# Minimum taper for a seam that closes from the floor upward

**The result.** A round via has mouth radius $R_m$, floor radius $R_f$ and depth $L$. Its nearly vertical wall is straight and makes the angle $\alpha$ with the axis. A film grows on the wall at a rate that is fixed in time and falls linearly with depth, from $v_m$ at the mouth to $Sv_m$ at the floor. The seam on the axis then closes from the bottom upward, without pinch-off, if and only if

$$\frac{R_f}{R_m}<S\qquad\Longleftrightarrow\qquad \tan\alpha>\frac{R_m(1-S)}{L}.$$

The comments below supply the premises and each step between them and this line.

## Comments on the premises

**1. Beside "radius, depth, rate".** Let $z$ be the depth below the mouth plane and $x=z/L$, so that $x=0$ is the mouth and $x=1$ the floor. Write

$$\rho=\frac{R_f}{R_m},\qquad \gamma=1-\rho,\qquad \sigma=1-S .$$

A straight wall and a linear fall of the rate mean

$$a_0(x)=R_m(1-\gamma x),\qquad v(x)=v_m(1-\sigma x),$$

where $a_0$ is the radius before deposition. The ranges are $0<\rho\le1$, $0<S<1$ and $L>R_m$. Both $a_0$ and $v$ are then positive at every depth.

**2. Beside "step coverage".** Here $S$ is the growth rate on the wall at the floor divided by the growth rate on the wall at the mouth. Because both rates are fixed in time, it is also the ratio of the two film thicknesses at any moment before the films meet. When the taper is varied below, $S$ is held at its value.

**3. Beside "taper angle".** The angle $\alpha$ belongs to one side of the via and is measured from the axis. Over the depth $L$ the radius shrinks by $R_m-R_f$, hence

$$\tan\alpha=\frac{R_m-R_f}{L}=\frac{\gamma R_m}{L}.$$

In terms of the diameters $D_m=2R_m$ and $D_f=2R_f$ this is $(D_m-D_f)/(2L)$. Putting diameters in place of radii without the factor 2 would double the tangent. The angle between opposite walls is $2\alpha$.

**4. Beside "nearly vertical".** A film grows along the normal to its surface, whereas closure depends on how fast the radius shrinks at a fixed depth. Let $a(z,t)$ be the open radius at time $t$. Where the surface is inclined to the axis by an angle $\beta$, $\tan\beta=|\partial a/\partial z|$. Moving this surface by $v\,dt$ along its normal shifts its intersection with a horizontal line by $v\,dt/\cos\beta$. Therefore

$$\frac{\partial a}{\partial t}=-v\sqrt{1+\left(\frac{\partial a}{\partial z}\right)^2}.$$

"Nearly vertical" is the premise that the square root is replaced by 1. Comment 8 evaluates what this replacement drops.

**5. Beside "pinch-off".** Each point of the axis has a filling time, the moment at which deposit first covers it. Closure proceeds upward if the filling time is strictly smaller at the deeper of any two points. Pinch-off means that one point of the axis is filled while a gap remains open beneath it. The axis is the right place to look, because at a given depth the wall film reaches a point at distance $r$ from the axis at the time $(a_0-r)/v$, which is greatest for $r=0$.

## Comments on the criterion

**6. Beside "closure time".** With the square root set to 1, the rate equation is $\partial a/\partial t=-v(x)$. Its right-hand side does not depend on time, so integration from $t=0$ gives

$$a(x,t)=a_0(x)-v(x)\,t .$$

The walls meet where $a=0$, at $t_c=a_0/v$. Measured in units of the closing time of the mouth, $\theta=v_mt/R_m$, this becomes

$$\theta_c(x)=\frac{1-\gamma x}{1-\sigma x}.$$

At the mouth $\theta_c(0)=1$, and at the floor $\theta_c(1)=\rho/S$.

**7. Beside "if and only if".** Comparing the mouth with the floor settles the order of two points. The criterion needs the order of every pair. Take depths $x_1>x_2$ and subtract:

$$\theta_c(x_1)-\theta_c(x_2)=\frac{(1-\gamma x_1)(1-\sigma x_2)-(1-\gamma x_2)(1-\sigma x_1)}{(1-\sigma x_1)(1-\sigma x_2)} .$$

In the numerator the ones cancel, and so do the products $\gamma\sigma x_1x_2$. What remains is

$$-\gamma x_1-\sigma x_2+\gamma x_2+\sigma x_1=(\sigma-\gamma)(x_1-x_2).$$

Since $\sigma-\gamma=(1-S)-(1-\rho)=\rho-S$,

$$\theta_c(x_1)-\theta_c(x_2)=\frac{(\rho-S)(x_1-x_2)}{(1-\sigma x_1)(1-\sigma x_2)} .$$

The denominator is positive and $x_1>x_2$. The sign is therefore that of $\rho-S$, whatever pair was chosen. Three cases follow.

- If $\rho<S$, the deeper walls meet earlier, for every pair of depths.
- If $\rho=S$, the walls meet at all depths at the same moment, $\theta=1$.
- If $\rho>S$, the deeper walls meet later, and the mouth is the first place where they meet.

The second form of the criterion comes from the first by multiplication with positive lengths. The condition $\rho<S$ is the same as $\gamma>\sigma$, and with $\tan\alpha=\gamma R_m/L$ it reads

$$\tan\alpha>\frac{\sigma R_m}{L}=\frac{R_m(1-S)}{L}.$$

An open floor requires $\gamma<1$, which sets an upper end: $\tan\alpha<R_m/L$. With the aspect ratio $A=L/(2R_m)$ the admissible tapers are

$$\frac{1-S}{2A}<\tan\alpha<\frac1{2A}.$$

**8. Beside "the gap keeps its taper".** The same criterion can be read from the shape of the gap. Inserting $a_0$ and $v$ gives

$$a=R_m\left[(1-\theta)-(\gamma-\sigma\theta)x\right].$$

At each moment the gap has straight sides, with slope

$$\frac{\partial a}{\partial z}=-\frac{R_m}{L}(\gamma-\sigma\theta).$$

Deposition uses up taper, because the film is thicker at the top. The gap narrows downward as long as $\theta<\gamma/\sigma$. If $\gamma>\sigma$, this limit lies beyond $\theta=1$, and the gap narrows downward until the mouth closes. If $\gamma<\sigma$, the taper is used up at $\theta=\gamma/\sigma<1$. The gap is then a cylinder of radius $R_m(1-\gamma/\sigma)$, and from that moment it widens downward. The minimum taper is thus the taper that the film consumes by the time the mouth closes.

The slope also measures the term dropped in comment 4. For $0\le\theta\le1$ the quantity $\gamma-\sigma\theta$ lies between $\gamma$ and $\gamma-\sigma$, so its magnitude does not exceed the larger of $\gamma$ and $\sigma$. When $\gamma\ge\sigma$, this means $|\partial a/\partial z|\le\tan\alpha$. Since $(1+u/2)^2\ge1+u$ for $u\ge0$, the square root on this solution exceeds 1 by at most $\tfrac12\tan^2\alpha$.

## Comments on the two ends of the via

**9. Beside "the floor".** The floor carries a film too, and this film covers the lowest part of the axis before the walls can meet there. Let its surface rise at the rate $v$ that belongs to its current depth, and let the deposit be the union of wall film and floor film. The floor film reaches depth $x$ at

$$\theta_f(x)=\frac{L}{R_m}\int_x^1\frac{du}{1-\sigma u}=\frac{L}{\sigma R_m}\ln\frac{1-\sigma x}{S}.$$

The filling time on the axis is the smaller of $\theta_c(x)$ and $\theta_f(x)$.

*For $\rho<S$ the order is preserved.* Both functions decrease strictly with depth, and the smaller of two strictly decreasing functions is itself strictly decreasing. The criterion remains sufficient.

*For $\rho>S$ the floor film does not rescue the fill.* The integrand is at least 1, hence $\theta_f(0)\ge L/R_m>1$. At the moment $\theta=1$, when the mouth closes, the floor film is still below the mouth. The criterion remains necessary.

*For $\rho=S$ there is no upward order.* The part of the axis above the floor film closes all at once.

**10. Beside "where the seam starts".** For $\rho<S$ the seam begins at the depth $x_j$ where $\theta_f=\theta_c$. Below it the floor film fills the axis, above it the walls meet. There is one such depth. At $x=1$ the difference $\theta_f-\theta_c$ equals $-\rho/S<0$, and at $x=0$ it is at least $L/R_m-1>0$, so a zero exists. Its derivative is

$$\frac{d(\theta_f-\theta_c)}{dx}=-\frac{1}{1-\sigma x}\left[\frac{L}{R_m}-\frac{S-\rho}{1-\sigma x}\right].$$

Because $1-\sigma x\ge S$, the last fraction is at most $(S-\rho)/S<1<L/R_m$. The derivative is negative throughout, and the zero is single.

**11. Beside "the mouth".** Film also grows on the flat surface around the via and on the rim. Let it grow there at $v_m$ along the normal. A point of the axis at height $h$ above the mouth plane has the rim as its nearest solid, at the distance $\sqrt{R_m^2+h^2}$. It is covered at

$$\theta=\sqrt{1+h^2/R_m^2}\ \ge 1 .$$

The film from outside therefore does not shut the passage before the mouth plane closes, and above that plane the filling continues upward.

## Comments on the course of closure

**12. Beside "proceeds upward".** For $\rho<S$ the meeting point of the walls travels along the axis. Setting $a=0$ in comment 8 gives its depth at time $\theta$,

$$x_c(\theta)=\frac{1-\theta}{\gamma-\sigma\theta},\qquad
\frac{dx_c}{d\theta}=\frac{-(\gamma-\sigma\theta)+\sigma(1-\theta)}{(\gamma-\sigma\theta)^2}=-\frac{S-\rho}{(\gamma-\sigma\theta)^2}.$$

The minus sign says that the depth decreases: the point climbs. Its upward speed is

$$w=\frac{Lv_m}{R_m}\,\frac{S-\rho}{(\gamma-\sigma\theta)^2}.$$

The denominator shrinks with time, so the point accelerates. At the mouth $\theta=1$ and $\gamma-\sigma=S-\rho$, which leaves

$$w_m=\frac{Lv_m}{R_m(S-\rho)}.$$

This speed grows without bound as $\rho$ approaches $S$ from below, in agreement with simultaneous closure at $\rho=S$.

**13. Beside "pinch-off leaves a void".** For $\rho>S$, put $\theta=1$ in the gap of comment 8:

$$a=R_m(\sigma-\gamma)x=R_m(\rho-S)x .$$

The trapped gap is a cone with its tip at the mouth. It ends at the floor film, whose depth $x_f$ follows from $\theta_f(x_f)=1$:

$$\frac{1-\sigma x_f}{S}=e^{\sigma R_m/L}\quad\Longrightarrow\quad x_f=\frac{1-S\,e^{\sigma R_m/L}}{\sigma}.$$

The largest radius of the void at the moment of sealing is $R_m(\rho-S)x_f$.

**14. Beside "falling linearly".** The linear fall is what makes the two end values sufficient. Let the rate have the same end values but fall more steeply near the mouth,

$$v=v_m\left[S+\sigma(1-x)^2\right]=v_m(1-2\sigma x+\sigma x^2).$$

The closing time is now $\theta_q=(1-\gamma x)/(1-2\sigma x+\sigma x^2)$. The quotient rule gives a numerator

$$-\gamma(1-2\sigma x+\sigma x^2)+2\sigma(1-x)(1-\gamma x)=(2\sigma-\gamma)-2\sigma x+\gamma\sigma x^2,$$

so that

$$\frac{d\theta_q}{dx}=\frac{(2\sigma-\gamma)-\sigma x(2-\gamma x)}{(1-2\sigma x+\sigma x^2)^2}.$$

If $\gamma<2\sigma$, the derivative is positive at $x=0$. The mouth closes before the wall just below it, and since $v\le v_m$ the floor film needs at least $\theta=L/R_m>1$ to get there. This is pinch-off. If $\gamma\ge2\sigma$, the derivative is negative for all $0<x\le1$, because $2-\gamma x>0$. For this profile the condition is therefore

$$\tan\alpha\ge\frac{2R_m(1-S)}{L},$$

twice the minimum of the linear profile at the same step coverage. An open floor, $\gamma<1$, then requires $S>\tfrac12$.

For any positive, differentiable rate profile, a negative derivative of $a_0/v$ throughout is sufficient for the walls to meet in upward order.

## Numerical illustration: cobalt CVD in a narrow via

**15. Beside "how much taper is that?"** A via with a mouth diameter of 500 nm and a depth of 5000 nm is filled with cobalt by chemical vapour deposition. The step coverage is $S=$ 0.85, with the linear profile of comment 1. The mouth radius is 250 nm, and the criterion requires

$$\tan\alpha>\frac{R_m(1-S)}{L},$$

which is a tangent above 0.00750, or an angle above 0.430 degrees per side. Equivalently, the floor diameter must be below 425 nm.

Take an assumed floor diameter of 400 nm and an assumed growth rate at the mouth of 0.2 nm/s. The tangent is then 0.0100, which meets the criterion. The table compares this via with one that has vertical walls and the same mouth, depth, rate and step coverage. Its times are those at which the walls alone would meet.

| Depth | Wall rate (nm/s) | Radius, tapered (nm) | Closing time, tapered (s) | Closing time, vertical (s) |
|---|---|---|---|---|
| mouth | 0.2 | 250 | 1250 | 1250 |
| half depth | 0.185 | 225 | 1216 | 1351 |
| floor | 0.170 | 200 | 1176 | 1471 |

*Tapered via.* The closing times fall with depth. The floor film fills the lowest 201 nm of the axis. The walls first meet at its surface, after 1180 s, and their meeting point climbs to the mouth, which it reaches after 1250 s at a speed of 80 nm/s. No gap is sealed in. The term dropped for a nearly vertical wall is at most a fraction 5.00 × 10⁻⁵ of the growth rate, evaluated on this solution.

*Vertical via.* The closing times rise with depth. When the mouth closes, a conical void remains, with a largest radius of 35.9 nm at the top of the floor film.

The closing time falls toward the floor for a floor diameter of 400 nm, is the same at every depth for 425 nm, and rises toward the floor for vertical walls. Plotted against depth is the time at which the walls alone would meet, for the linear rate profile with the mouth diameter of 500 nm, the via depth of 5000 nm, $S=$ 0.85 and $v_m=$ 0.2 nm/s held fixed.

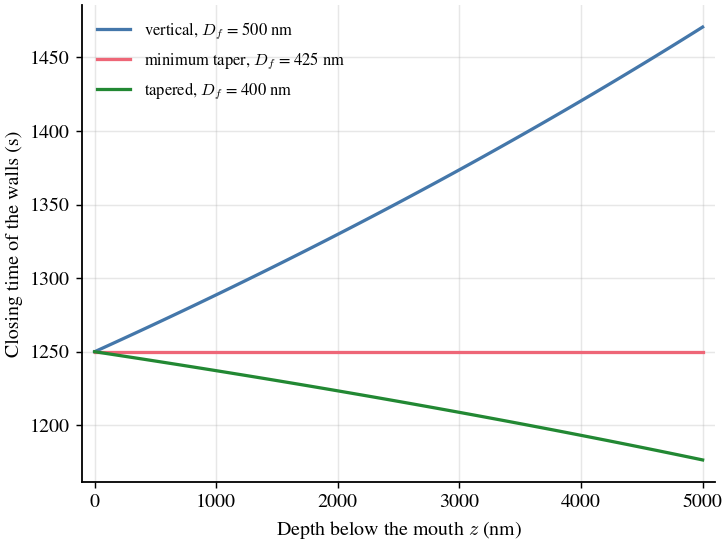

*Steeper fall near the mouth.* With the quadratic profile of comment 14 the floor diameter may be at most 350 nm. The assumed floor is wider than that, so the same tapered via would pinch off although its step coverage is unchanged.